## Heat loss in a recombination calorimeter

A flow calorimeter measures the flow of atoms from a source by recombining them on a catalyst and recording the temperature rise of the gas. The adiabatic relation between the two assumes that the calorimeter is insulated. Here that assumption is dropped for a catalyst that loses heat by thermal radiation, and the correction is evaluated for a model of a silver catalyst in partly dissociated oxygen.

### Where insulation enters

An ideal gas enters the calorimeter at temperature $T_0$ with a steady molar flow $\dot n$. It contains O atoms at mole fraction $x$, and the rest is O₂. We take the following premises:

- Every atom recombines on a catalyst body of uniform temperature $T$, and the gas leaves in thermal equilibrium at that temperature.
- The gas does no shaft work, and its kinetic and potential energy are left out of the balance.
- The molar heat capacity $c$ of O₂ at constant pressure is independent of temperature, so that it equals its mean over any interval.

The atom flow $J$ at the inlet and the molecular flow $F$ at the outlet are

$$
J=x\dot n,\qquad F=(1-x)\dot n+\frac{x\dot n}{2}=\left(1-\frac x2\right)\dot n .
$$

If the source is fed with pure O₂ and its whole output enters the calorimeter, conservation of oxygen makes $F$ equal to the feed flow, which we regard as known. The heat capacity of the product per mole of inlet gas is $C_p=(1-x/2)c$.

Let $H$ be the enthalpy of the reaction O₂ → 2 O at $T_0$, per mole of O₂. Since enthalpy is a state function, the change from inlet to outlet can be taken in two steps. The atoms first recombine at $T_0$, releasing the power $P=JH/2$, and the product is then warmed by $\Delta T=T-T_0$. If heat leaves through the boundary at the rate $\dot Q$, the first law for steady flow reads

$$
P=Fc\,\Delta T+\dot Q . \tag{1}
$$

Insulation enters at this point, as the statement $\dot Q=0$. It gives the adiabatic rise

$$
\Delta T_0=\frac{P}{Fc}=\frac{xH}{2C_p}. \tag{2}
$$

An observer who relies on Eq. (2) converts a measured rise into the apparent atom flow $J_{\rm app}=2Fc\,\Delta T/H$. By Eq. (1), the fractional deficit of this reading is

$$
d\equiv 1-\frac{J_{\rm app}}{J}=1-\frac{\Delta T}{\Delta T_0}=\frac{\dot Q}{P}. \tag{3}
$$

The relative errors in the temperature rise and in the atom flow are thus the same number, the fraction of the recombination power that escapes.

### The balance with radiation

Let the catalyst body have a convex, grey outer surface of area $A$ and constant emissivity $\varepsilon$, facing a black enclosure at $T_0$ across a vacuum. The area $A$ is that of the outer envelope and does not include the internal surface on which the atoms recombine. The supports and the walls of the gas lines are taken to carry no heat. With $\sigma$ the Stefan–Boltzmann constant,

$$
\dot Q=\varepsilon\sigma A\,(T^4-T_0^4). \tag{4}
$$

Write $T_a=T_0+\Delta T_0$ for the adiabatic outlet temperature, $r=\Delta T_0/T_0$ for the reduced adiabatic rise, and $u=\Delta T/\Delta T_0=1-d$. Substituting Eq. (4) in Eq. (3) gives

$$
d=\lambda\,g(1-d),\qquad g(u)=\frac{(1+ru)^4-1}{(1+r)^4-1}, \tag{5}
$$

where

$$
\lambda=\frac{\varepsilon\sigma A\,(T_a^4-T_0^4)}{P}. \tag{6}
$$

The loss parameter $\lambda$ is the power that the body would radiate at the adiabatic temperature, divided by the recombination power. The function $g$ rises from $g(0)=0$ to $g(1)=1$. As $d$ goes from 0 to 1, the left side of Eq. (5) therefore rises from 0 to 1 while the right side falls from $\lambda$ to 0, and there is a single root between these limits.

### The first correction

For small $\lambda$ at fixed $r$, expand $g(1-d)=1-md+O(d^2)$. The slope is

$$
m=g'(1)=\frac{4T_a^3\,\Delta T_0}{T_a^4-T_0^4}=\frac{4}{1+t+t^2+t^3},\qquad t=\frac{T_0}{T_a}.
$$

Because $0<t<1$, the slope lies between 1 and 4. Iterating Eq. (5) from $d=0$ gives $d=\lambda-m\lambda^2+O(\lambda^3)$, so that

$$
\Delta T=\frac{xH}{2C_p}\left[1-\lambda+m\lambda^2+O(\lambda^3)\right]. \tag{7}
$$

The first correction lowers the rise by $\lambda\,\Delta T_0=\varepsilon\sigma A(T_a^4-T_0^4)/(Fc)$. The second-order term has the opposite sign because the cooled body radiates less than it would at $T_a$.

The error of the first correction can be bounded without a series. Since $g''>0$ on $0\le u\le1$, the curve lies above its tangent at $u=1$ and below the chord joining its end points:

$$
1-md<g(1-d)<1-d\qquad(0<d<1).
$$

Multiplying by $\lambda$, using Eq. (5) and solving each inequality for $d$ gives

$$
\frac{\lambda}{1+m\lambda}<d<\frac{\lambda}{1+\lambda}. \tag{8}
$$

These bounds hold for every $\lambda>0$. The first-order estimate $d\approx\lambda$ overstates the deficit by a factor between $1+\lambda$ and $1+m\lambda$, so $m\lambda\ll1$ is a sufficient condition for its use.

The bounds of Eq. (8) are plotted with the numerical root of Eq. (5) and the estimate $d\approx\lambda$, at the fixed values $r$ = 2.66 and $m$ = 2.92 of the silver example below, whose loss parameter $\lambda$ = 0.0932 is marked. At small $\lambda$ the root follows the lower bound, with which it agrees through second order. As $\lambda$ grows the root stays between the bounds, while the first-order estimate overstates it by an increasing factor.

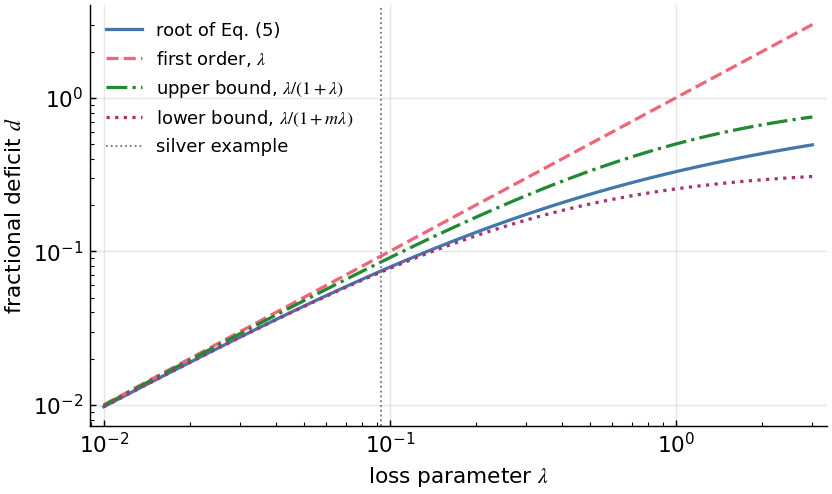

The dependence on flow and composition follows on putting $P=FcT_0r$ in Eq. (6) and expanding the fourth power:

$$
\lambda=\lambda_0\left(1+\frac32r+r^2+\frac14r^3\right),\qquad \lambda_0=\frac{4\varepsilon\sigma AT_0^3}{Fc}. \tag{9}
$$

At fixed $x$ and $T_0$, the adiabatic rise is independent of the flow, whereas $\lambda$ varies as $1/F$. As $x\to0$ at fixed $F$, the loss parameter tends to $\lambda_0$. The relative error thus persists for a weak signal, since the loss and the signal both become proportional to $x$.

### Size for oxygen over silver

Take $x$ = 0.1, $T_0$ = 300 K and a feed $F$ = 0.002 mol/s. The gas is described by the assumed values $H$ = 500 kJ/mol and $c$ = 33 J/(mol K). The silver is represented by a model catalyst that recombines every atom and has an assumed emissivity $\varepsilon$ = 0.03 and an assumed outer area $A$ = 20 cm². The results below belong to this model and are not measured properties of silver or oxygen.

The atom flow is $J$ = 2.11 × 10⁻⁴ mol/s and the recombination power is $P$ = 52.6 W. Equation (2) gives $\Delta T_0$ = 797 K, and hence $T_a$ = 1097 K. At that temperature the body would radiate 4.91 W, so $\lambda$ = 0.0932. **The first correction lowers the temperature rise by 74.4 K, or 9.32 percent.**

With $m$ = 2.92, the second-order term restores 20.3 K. Equation (8) confines the deficit to between 7.33 and 8.53 percent, and the numerical root of Eq. (5) is 7.45 percent. The rise is then $\Delta T$ = 738 K, which the adiabatic formula would interpret as an atom flow of 1.95 × 10⁻⁴ mol/s.

In Eq. (9), $r$ = 2.66 and $\lambda_0$ = 0.00557. A loss law linearised about $T_0$ would give $\lambda_0$ in place of $\lambda$ and would understate the first correction by a factor of 16.7.

The table shows the effect of changing the feed at the same inlet composition.

| $F$ (mol/s) | First order, $\lambda$ | Lower bound on $d$ | Root $d$ of Eq. (5) | Upper bound on $d$ | $\Delta T$ (K) |
|---|---|---|---|---|---|
| 0.0005 | 0.373 | 0.178 | 0.199 | 0.272 | 639 |
| 0.002 | 0.0932 | 0.0733 | 0.0745 | 0.0853 | 738 |
| 0.008 | 0.0233 | 0.0218 | 0.0219 | 0.0228 | 780 |

### Consequences for the measurement

Dilution reduces the loss parameter $\lambda$ faster than a proportional increase of $J$ and $F$ does. If O₂ at $T_0$ is added at the calorimeter inlet so that $F$ doubles while $J$ stays fixed, both $\lambda_0$ and $r$ are halved, and by Eq. (9) $\lambda$ falls by more than a factor of 2. In the example it falls by a factor of 6.26, and the deficit becomes 1.44 percent of an adiabatic rise of 399 K.

If $\varepsilon A$ is known, the atom flow follows from the measured outlet temperature without any expansion. Equations (1) and (4) give

$$
J=\frac{2}{H}\left[Fc\,(T-T_0)+\varepsilon\sigma A\,(T^4-T_0^4)\right]. \tag{10}
$$

The radiative term is the fraction $d$ of the bracket, so a relative error $\eta$ in $\varepsilon A$ produces a relative error $\eta d$ in $J$. For the undiluted example, an error of 20 percent in $\varepsilon A$ leaves an error of 1.5 percent in the atom flow, compared with the deficit of 7.45 percent incurred by treating the calorimeter as insulated.